## Equivalent isothermal time of a line-beam anneal: comments in the margin

**The statement.** A uniform, fast line beam with dwell $t_d$ raises a surface by $\Delta T$ to the peak $T_p$. A process with activation energy $E$ then accumulates the equivalent time at $T_p$

$$\tau \simeq 2t_d\,\varepsilon,\qquad \varepsilon=\frac{k_BT_p^2}{E\,\Delta T}\ll 1 .$$

The comments below supply the premises, the factor 2, and the next term.

**1. On "equivalent time".** Let the progress $\xi$ of the process obey $\dot\xi=k(T)f(\xi)$, with $f>0$ independent of temperature and $k(T)=k_0e^{-E/k_BT}$. Separating variables gives

$$\int\frac{d\xi}{f(\xi)}=\int k(T(t))\,dt .$$

The final $\xi$ thus depends on the thermal history through the right-hand integral alone. An isothermal hold of length $\tau$ at $T_p$ gives $k(T_p)\tau$ for that integral. Equal progress therefore requires

$$\tau=\int\exp\!\left[-\frac{E}{k_B}\left(\frac1{T(t)}-\frac1{T_p}\right)\right]dt. \tag{1}$$

**2. On "uniform" and "fast".** The beam is a strip of width $w$ along the scan direction $x$ and unlimited length across it. It moves at speed $v$, so $t_d=w/v$. It deposits a constant flux $q$ at the surface of a half-space with constant conductivity, volumetric heat capacity $C$ and diffusivity $D$. There is no melting and no other heat exchange at the surface.

In steady scanning, the temperature depends on $x$ and $t$ through $s=(t-x/v)/t_d$. With depth written as $z=\zeta\sqrt{Dt_d}$, the heat equation becomes

$$\frac{\partial T}{\partial s}=\frac{\partial^2T}{\partial\zeta^2}+\frac{D}{vw}\frac{\partial^2T}{\partial s^2}.$$

"Fast" means the limit $D/(vw)\to0$, taken at fixed $\varepsilon$ before any expansion in $\varepsilon$. Conduction along the scan then drops out, and each surface point sees one-dimensional heating for $0<s<1$, followed by cooling.

**3. On the surface temperature.** Unit energy per area, released at the surface at time zero, produces the rise

$$G(z,t)=\frac{e^{-z^2/4Dt}}{C\sqrt{\pi Dt}} .$$

This function solves the one-dimensional heat equation, has zero gradient at $z=0$, and satisfies $C\int_0^\infty G\,dz=1$. The equation is linear, so the surface rise is the sum of $q\,G(0,t')$ over the lags $t'$ since each release. During heating the lags run from $0$ to $t$; after the beam has passed they run from $t-t_d$ to $t$. Since $\int dt'/\sqrt{t'}=2\sqrt{t'}$,

$$\frac{T-T_0}{\Delta T}=\begin{cases}\sqrt s, & 0\le s\le1,\\[2pt] \sqrt s-\sqrt{s-1}, & s\ge1,\end{cases}\qquad \Delta T=\frac{2q}{C}\sqrt{\frac{t_d}{\pi D}} .$$

The first branch rises. The second equals $1/(\sqrt s+\sqrt{s-1})$ and falls. The peak is therefore at $s=1$, where $T_p=T_0+\Delta T$.

**4. On the limits of integration.** At late times $T\to T_0$, and the integrand of (1) tends to a positive constant. An integral over unlimited time would diverge. The count therefore runs over a window $0\le s\le S$, with $S>1$ held fixed as $\varepsilon\to0$. The process is taken to occur at the surface.

**5. On the Arrhenius exponent.** It can be kept without linearising $1/T$. Define the fractional drop $\delta=(T_p-T)/\Delta T$ and the ratio $r=\Delta T/T_p$, where $r<1$ because $T_0>0$. Then

$$\frac{E}{k_B}\left(\frac1T-\frac1{T_p}\right)=\frac{z}{\varepsilon},\qquad z=\frac{\delta}{1-r\delta},\qquad \delta=\frac{z}{1+rz}.$$

From here on, $z$ denotes this scaled exponent, not depth. Each half of the pulse becomes an integral $\int_0^b g(z)e^{-z/\varepsilon}dz$, where $g$ is the scaled time spent per unit $z$.

If $g$ is smooth on $[0,b]$, then $g=g_0+g_1z+\rho(z)$ with $|\rho|\le Mz^2$ for some constant $M$. The remainder contributes at most $2M\varepsilon^3$. Extending the integrals of the first two terms to infinity changes them by amounts of order $e^{-b/\varepsilon}$. Hence

$$\int_0^b g\,e^{-z/\varepsilon}dz=g_0\,\varepsilon+g_1\,\varepsilon^2+O(\varepsilon^3). \tag{2}$$

**6. On the heating half, where the factor 2 arises.** Here $s=(1-\delta)^2$, so $|ds/d\delta|=2(1-\delta)$. With $d\delta/dz=(1+rz)^{-2}$,

$$g_h(z)=\frac{2\,[1-(1-r)z]}{(1+rz)^3}=2-2(1+2r)z+O(z^2).$$

The upper limit is $b=1/(1-r)$, which is finite. Equation (2) gives

$$\frac{\tau_h}{t_d}=2\varepsilon-2(1+2r)\varepsilon^2+O(\varepsilon^3).$$

The leading term has a direct reading. The heating rate on arrival at the peak is $\Delta T/(2t_d)$, and near the peak the process slows by a factor $e$ over a temperature drop $k_BT_p^2/E$. Their quotient is $2t_d\varepsilon$.

**7. On the cooling half, which does not double the answer.** Put $u=s-1$ and $p=1-\delta=\sqrt{1+u}-\sqrt u$. Since $1/p=\sqrt{1+u}+\sqrt u$, subtraction gives

$$u=\frac14\left(\frac1p-p\right)^2,\qquad \frac{du}{d\delta}=\frac12\left(\frac1{p^3}-p\right)=2\delta+O(\delta^2).$$

Because $\delta=z+O(z^2)$, the weight is $g_c(z)=2z+O(z^2)$. It is smooth up to the end of the window, where $\delta<1$. Equation (2) gives

$$\frac{\tau_c}{t_d}=2\varepsilon^2+O(\varepsilon^3).$$

Just after the beam passes, the temperature falls as $\Delta T\sqrt u$, with unbounded initial slope. This is why cooling enters one order later than heating. Treating it as a mirror image of heating would give $4t_d\varepsilon$, twice the correct leading term.

**8. On the sum.** The $r$-independent terms in $\varepsilon^2$ cancel between the halves. Since $r\varepsilon=k_BT_p/E$,

$$\boxed{\;\tau=2t_d\,\frac{k_BT_p^2}{E\,\Delta T}\left[1-\frac{2k_BT_p}{E}+O(\varepsilon^2)\right]\;}$$

for $\varepsilon\to0$ at fixed $r$ and $S$. The leading term is the stated result. At that order, two processes exposed to the same pulse have equivalent times in inverse proportion to their activation energies. The equivalent time thus belongs to a pulse and a process together.

**9. On arsenic deactivation in silicon.** Consider a model layer in which the active arsenic concentration $n$ obeys $\dot n=-k(T)n$, without a reverse reaction. This has the form required in comment 1. The peak is 1300 K and the dwell is 2 ms. The assumed parameters are a base temperature of 500 K, an activation energy of 2 eV, a peak rate constant $k(T_p)$ of 300 s⁻¹, and a window $S$ of 10 dwells.

The rise is 800 K, and

$$\varepsilon=\frac{k_BT_p^2}{E\,\Delta T}$$

has the value 0.0910. The results for this model are:

| Quantity | Value |
|---|---|
| $2t_d\varepsilon$ | 0.364 ms |
| Heating part of (1), by quadrature | 0.304 ms |
| Cooling part of (1), by quadrature | 0.0326 ms |
| Full $\tau$ from (1) | 0.337 ms |

The leading formula exceeds the full integral by 8.1 percent. With the full $\tau$, the deactivated fraction $1-e^{-k(T_p)\tau}$ is 9.61 percent. Using the whole dwell as time at peak would give 45.1 percent. In this model, the dwell therefore overstates the deactivation, because most of it is spent at temperatures where the process is slower than at the peak.

The leading term lies above the full integral and the formula with the next term lies below it, and both approach it as the activation energy grows. The curves show the equivalent time against $E$, with the peak held at 1300 K, the base at 500 K, the dwell at 2 ms and the window at 10 dwells.

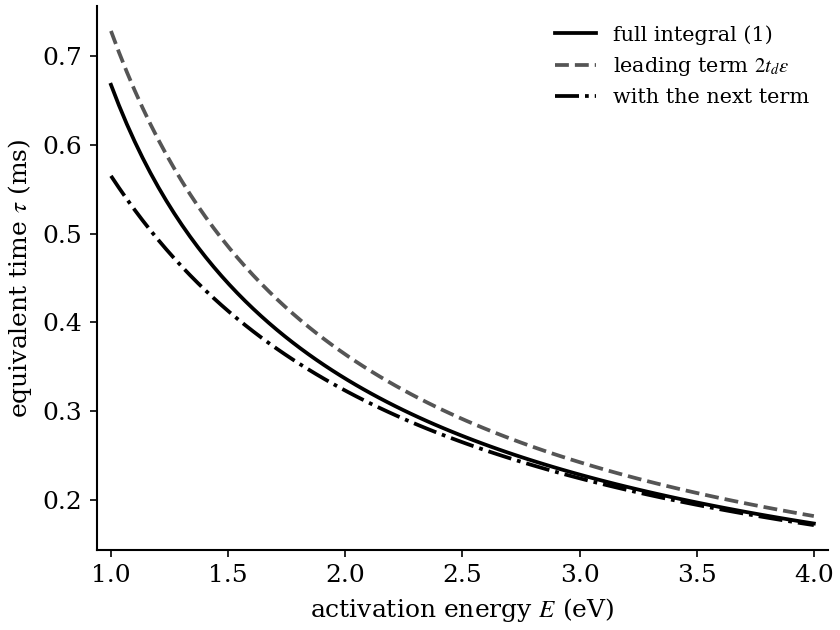

